Physical current density: the one-electron theorem and the Hohenberg–Kohn remainder

1. Conventions and statement

Units: ħ = m = e = 1, where m is the mass or effective mass of the electron and −e its charge. Space is all of ℝ³, or the plane ℝ², where a curl means its z component. Integrals without limits run over this space and are assumed to converge. The potentials v and A are real, static and smooth, and B = ∇×A. For N electrons

H = Σᵢ [Pᵢ²/2 + v(rᵢ)] + W,  P = −i∇ + A.

W is a fixed, spin-independent pair potential, and T₀ = −Σᵢ∇ᵢ²/2. There is no Zeeman term, so one electron is described by a scalar ψ. Its density, paramagnetic current density and physical current density are

n = |ψ|²,  j_p = Im(ψ*∇ψ),  j = Re(ψ*Pψ) = j_p + nA.

For N electrons, form each expression for electron 1, sum over spins, integrate over the other positions and multiply by N. These are particle currents; the charge current is −j. Where n > 0, the velocity field is u = j/n.

A gauge transformation A → A + ∇χ, Ψ → exp[−iΣᵢχ(rᵢ)]Ψ leaves n, j and B unchanged.

Claim I. For a one-electron eigenstate of energy E with n > 0 everywhere,

B = ∇×(j/n),  (1)

v − E = ∇²√n/(2√n) − |j|²/(2n²).  (2)

Hence (n, j) fix B, fix A up to gauge, and fix v up to a constant.

Claim II. Let Ψ and Ψ′ be normalised N-electron ground states of H and H′, with potentials (v, A) and (v′, A′) and energies E and E′. Put a = A′ − A. If the states share n > 0 and j, the Hohenberg–Kohn comparison of energies leaves the remainder

R = ∫(j_p − j_p′)·a = ∫n|a|².  (3)

The comparison requires R > 0 when Ψ′ is not a ground state of H. For B ≠ B′ this holds by (3), so no contradiction arises.

2. First route: polar form and the Rayleigh–Ritz principle

Claim I. Since ψ has no zeros and space is simply connected, ψ = ρ exp(iθ) with ρ = √n and a smooth, single-valued real θ. Then

Pψ = exp(iθ)[−i∇ρ + ρ(∇θ + A)].

Multiply by ψ* and take the real part:

u = j/n = ∇θ + A.  (4)

The curl of a gradient vanishes, so (1) follows.

Apply P once more:

P²ψ = exp(iθ)[−∇²ρ + |u|²ρ − i(2u·∇ρ + ρ∇·u)].  (5)

Insert this in P²ψ/2 + vψ = Eψ and cancel exp(iθ). The imaginary part, multiplied by ρ, gives ∇·(nu) = 0. The real part is

−∇²ρ/2 + |u|²ρ/2 + vρ = Eρ.

Division by ρ > 0 gives (2).

Now let two systems share (n, j). By (2), v′ − v = E′ − E, a constant. By (4), A′ − A = ∇χ with χ = θ − θ′, and ψ′ = exp(−iχ)ψ. This proves Claim I.

Claim II. Expand P². For any normalised trial state,

⟨H⟩ = ⟨T₀ + W⟩ + ∫j_p·A + ∫n(v + |A|²/2)
    = ⟨T₀ + W⟩ + ∫j·A + ∫n(v − |A|²/2).  (6)

The state by itself fixes n and j_p. The current j = j_p + nA in the second line also contains the vector potential of the Hamiltonian being evaluated.

Use each ground state as a trial state for the other Hamiltonian, and define the excess energies

Δ = ⟨Ψ′|H|Ψ′⟩ − E,  Δ′ = ⟨Ψ|H′|Ψ⟩ − E′.

By the Rayleigh–Ritz principle both are non-negative, and Δ > 0 unless Ψ′ is also a ground state of H.

Take n′ = n and abbreviate U = ∫n[v′ − v + (|A′|² − |A|²)/2]. In a given state, ⟨T₀ + W⟩ cancels from the difference of the two Hamiltonians, so the first line of (6) gives

Δ = E′ − E − ∫j_p′·a − U,

Δ′ = E − E′ + ∫j_p·a + U.

Add these and use j_p − j_p′ = j − j′ + na:

Δ + Δ′ = ∫(j_p − j_p′)·a = ∫(j − j′)·a + ∫n|a|².  (7)

For j′ = j the right side is R, which proves (3). If Ψ′ is not a ground state of H, the reductio therefore ends at

0 < Δ + Δ′ = ∫n|a|².

For a = 0 this reads 0 < 0, the Hohenberg–Kohn contradiction at fixed vector potential. For B′ ≠ B, the curl of a is nonzero somewhere, so in every gauge a is nonzero on an open set. Then R > 0 and the inequality is satisfied. This proves Claim II.

The second line of (6) locates the origin of R. As a trial state for H, Ψ′ carries the current j_p′ + nA = j − na. As a trial state for H′, Ψ carries j + na. Replacing both by j would change Δ + Δ′ by ∫na·(A − A′) = −R and produce a spurious 0 < 0.

3. Second route: commutators and the curvature of the energy

Claim I. No phase is introduced. Let k and l be Cartesian indices. Two identities follow from the definition of P, the first for any smooth f and g:

∂_k(f*g) = i[f*P_k g − (P_k f)*g],

[P_k, P_l] = −iF_kl,  F_kl = ∂_k A_l − ∂_l A_k.

The components of F are those of B, with F_xy = B_z and cyclic permutations. Define

c_k = ψ*P_kψ = j_k − (i/2)∂_k n,  K_kl = (P_kψ)*(P_lψ).

The first identity with f = ψ and g = P_lψ gives

∂_k c_l = i[ψ*P_k P_lψ − K_kl].  (8)

For one electron, K is a product of two numbers at each point, so it factorises through c:

nK_kl = c_k* c_l.  (9)

Thus n and j determine K wherever n > 0. Its imaginary part and its trace are

2 Im K_kl = (j_l ∂_k n − j_k ∂_l n)/n,

Σ_k K_kk = (|j|² + |∇n|²/4)/n.

Take the antisymmetric part of (8). The second derivatives of n cancel on the left, and the commutator appears on the right:

∂_k j_l − ∂_l j_k = nF_kl + 2 Im K_kl.

Insert Im K_kl and divide by n:

F_kl = ∂_k(j_l/n) − ∂_l(j_k/n).

This is (1).

Take the trace of (8) and use P²ψ = 2(E − v)ψ:

∇·j − (i/2)∇²n = i[2(E − v)n − Σ_k K_kk].

The real part is ∇·j = 0. The imaginary part gives

v − E = ∇²n/(4n) − |∇n|²/(8n²) − |j|²/(2n²).

The first two terms on the right equal ∇²√n/(2√n), so this is (2). Two systems with the same (n, j) thus have v′ − v constant and ∇×(A′ − A) = 0. By the Poincaré lemma A′ − A is a gradient. This proves Claim I.

Claim II. Join the two Hamiltonians by the straight path

H_λ = H + λD,  D = H′ − H,  0 ≤ λ ≤ 1.

Assume that the ground level E_λ is isolated and non-degenerate along the path, within a fixed spin sector. Since P′ = P + a, the operator D has two forms, each summed over the electrons:

D = Σ[(P·a + a·P)/2 + |a|²/2 + v′ − v]
  = Σ[(P′·a + a·P′)/2 − |a|²/2 + v′ − v].

The expectation of Σ(P·a + a·P)/2 in Ψ is ∫j·a. That of the primed operator in Ψ′ is ∫j′·a. Apply the Hellmann–Feynman theorem, dE_λ/dλ = ⟨D⟩, with the first form at λ = 0 and the second at λ = 1. For n′ = n the end slopes are

s₀ = ∫j·a + ∫n(v′ − v + |a|²/2),

s₁ = ∫j′·a + ∫n(v′ − v − |a|²/2).

For j′ = j their difference is s₀ − s₁ = ∫n|a|² = R.

Second-order perturbation theory gives the curvature:

d²E_λ/dλ² = −2Σ_q |⟨q|D|0⟩|²/(E_q − E_λ) ≤ 0.

Here |0⟩ is the ground state of H_λ, and q runs over its excited states, continuum included. Integration over the path yields

R = s₀ − s₁ = 2∫₀¹dλ Σ_q |⟨q|D|0⟩|²/(E_q − E_λ).  (10)

If all ⟨q|D|0⟩ vanish along the path, first-order perturbation theory shows that the ground state does not change. Distinct ground states therefore make the right side of (10) positive, and equal end slopes would be a contradiction. Equal (n, j) give slopes that differ by ∫n|a|², which is positive for B′ ≠ B. No contradiction arises. This proves Claim II.

4. Model: an elliptical dot in a perpendicular field

Inversion. Take one electron in a gate-defined dot in a two-dimensional semiconductor channel, modelled by an isotropic parabolic band. Let the data be

n = (√(αβ)/π) exp(−αx² − βy²),  u = (−g₁y, g₂x),

with positive constants α, β, g₁ and g₂. The root-mean-square widths obey σ_x² = 1/(2α) and σ_y² = 1/(2β). The condition ∇·j = 0 requires αg₁ = βg₂.

Put S = α + β. Equation (1) gives a uniform field,

B = g₁ + g₂,  so that g₁ = βB/S and g₂ = αB/S.

Equation (2), with the constant fixed by v(0) = 0, gives

v = (ω_x²x² + ω_y²y²)/2,  ω_x² = α² − g₂²,  ω_y² = β² − g₁²,  E = S/2.

The potential confines for B < S. In the gauge A = (B/2)(−y, x), equation (4) gives θ = (g₂ − g₁)xy/2, and by (5) the function √n exp(iθ) is an eigenstate.

It is the ground state. The two normal frequencies ω₊ and ω₋ of this quadratic Hamiltonian solve (ω² − ω_x²)(ω² − ω_y²) = B²ω². The sum and product of the roots in ω² give

(ω₊ + ω₋)² = (ω_x + ω_y)² + B² = S²,

so the zero-point energy (ω₊ + ω₋)/2 equals E.

In SI units, α, β and B in the relations between frequencies become ħα/m, ħβ/m and eB/m, and energies are ħ times frequencies. Assume an effective mass of 0.2 electron masses. Take as data σ_x = 10 nm, σ_y = 8 nm and g₂ = 10¹² s⁻¹. The model then has

g₁ = 1.56 × 10¹² s⁻¹,  B = 2.91 T,

ħω_x = 1.79 meV,  ħω_y = 2.79 meV,  E = 2.44 meV.

The remainder. Keep v and take A′ = (0, Bx). Then a = ∇χ with χ = Bxy/2, and ψ′ = exp(−iχ)ψ. The two wave functions are distinct and share (n, j), so both routes apply. From (3),

R = B²(σ_x² + σ_y²)/4.

In SI units this is e²B²(σ_x² + σ_y²)/(4m) = 0.306 meV.

First route: Pψ′ = exp(−iχ)(P − ∇χ)ψ gives Δ = −∫j·∇χ + R/2. The integral vanishes by parts, because ∇·j = 0. Reversing the sign of χ gives Δ′. Hence Δ = Δ′ = R/2 = 0.153 meV.

Second route: completing the square gives

H_λ = (P + λa)²/2 + v + λ(1 − λ)|a|²/2.

This is a dot in the same field, with ω_x² and ω_y² each raised by λ(1 − λ)B²/4. Its ground energy is E_λ = ½√[(ω_x(λ) + ω_y(λ))² + B²]. Differentiation at the two ends gives s₀ − s₁ = 0.306 meV, equal to R.

The ground energy E_λ is plotted along the path for this dot, at the fixed field B = 2.91 T, together with its end tangents, which are the expectation values of H_λ in ψ and in ψ′. The curve is concave, and its slope falls from R/2 to −R/2 although the two end states share (n, j). At the opposite end of the path each tangent lies above the ground energy by R/2 = 0.153 meV, the excess energy Δ = Δ′ of the first route.

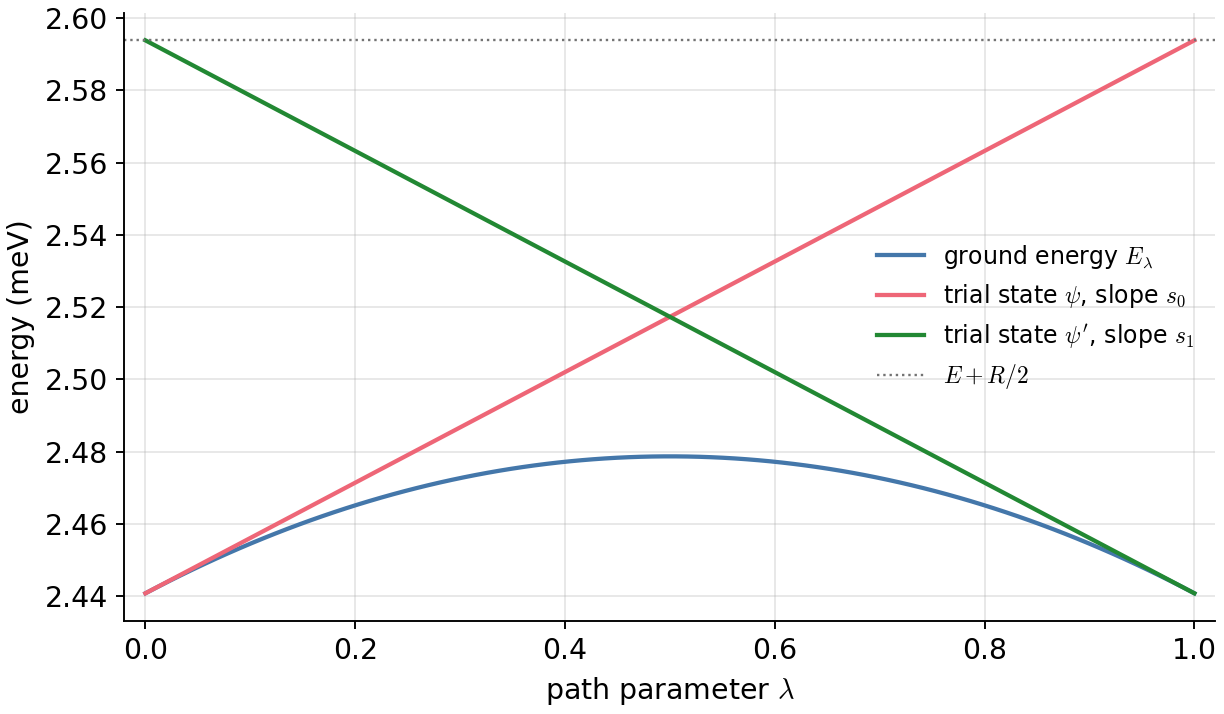

Two electrons. Take a circular dot, β = α, and W = 0. In the gauge A = (B/2)(−y, x), the orbitals ψ and √α(x − iy)ψ are orthonormal eigenfunctions with energies α and 2α − B/2. Their Slater determinant with parallel spins is an eigenstate. With r² = x² + y² it has

n = |ψ|²(1 + αr²),  j_p = α|ψ|²(y, −x),

∇×(j/n) = B − 2α/(1 + αr²)².

Equation (1) therefore does not extend to two-electron eigenstates.

5. What each route assumes

Both routes. The Hamiltonian is non-relativistic, with smooth static potentials and no Zeeman term. The two systems have the same N, mass and W, and n > 0. Equation (1) needs a one-electron wave function but no Schrödinger equation. Equation (2) needs an eigenstate, which may be excited. Claim II needs ground states.

First route. Claim I uses a global smooth phase, supplied by the absence of zeros on a simply connected space. The premise N = 1 enters at (4), where j_p/n is the gradient of that phase. Claim II uses the Rayleigh–Ritz principle for H and H′, so each ground state must be an admissible trial state for the other Hamiltonian. Degeneracy is allowed; the inequality is strict when Ψ′ is not a ground state of H.

Second route. Equations (1) and (2) are obtained point by point, wherever n > 0. The premise N = 1 enters at the factorisation (9). Simple connectedness enters in the last step, from B to A. Claim II uses perturbation theory along the whole path. The operators H_λ must share a domain, and the ground level must stay isolated and non-degenerate in the chosen spin sector.

Consequence. For one electron, uniqueness follows from the local equations (1) and (2). For N electrons, both energy comparisons reduce to ∫n|a|² > 0, which any pair of different magnetic fields satisfies. They neither prove nor refute that (n, j) determine the potentials.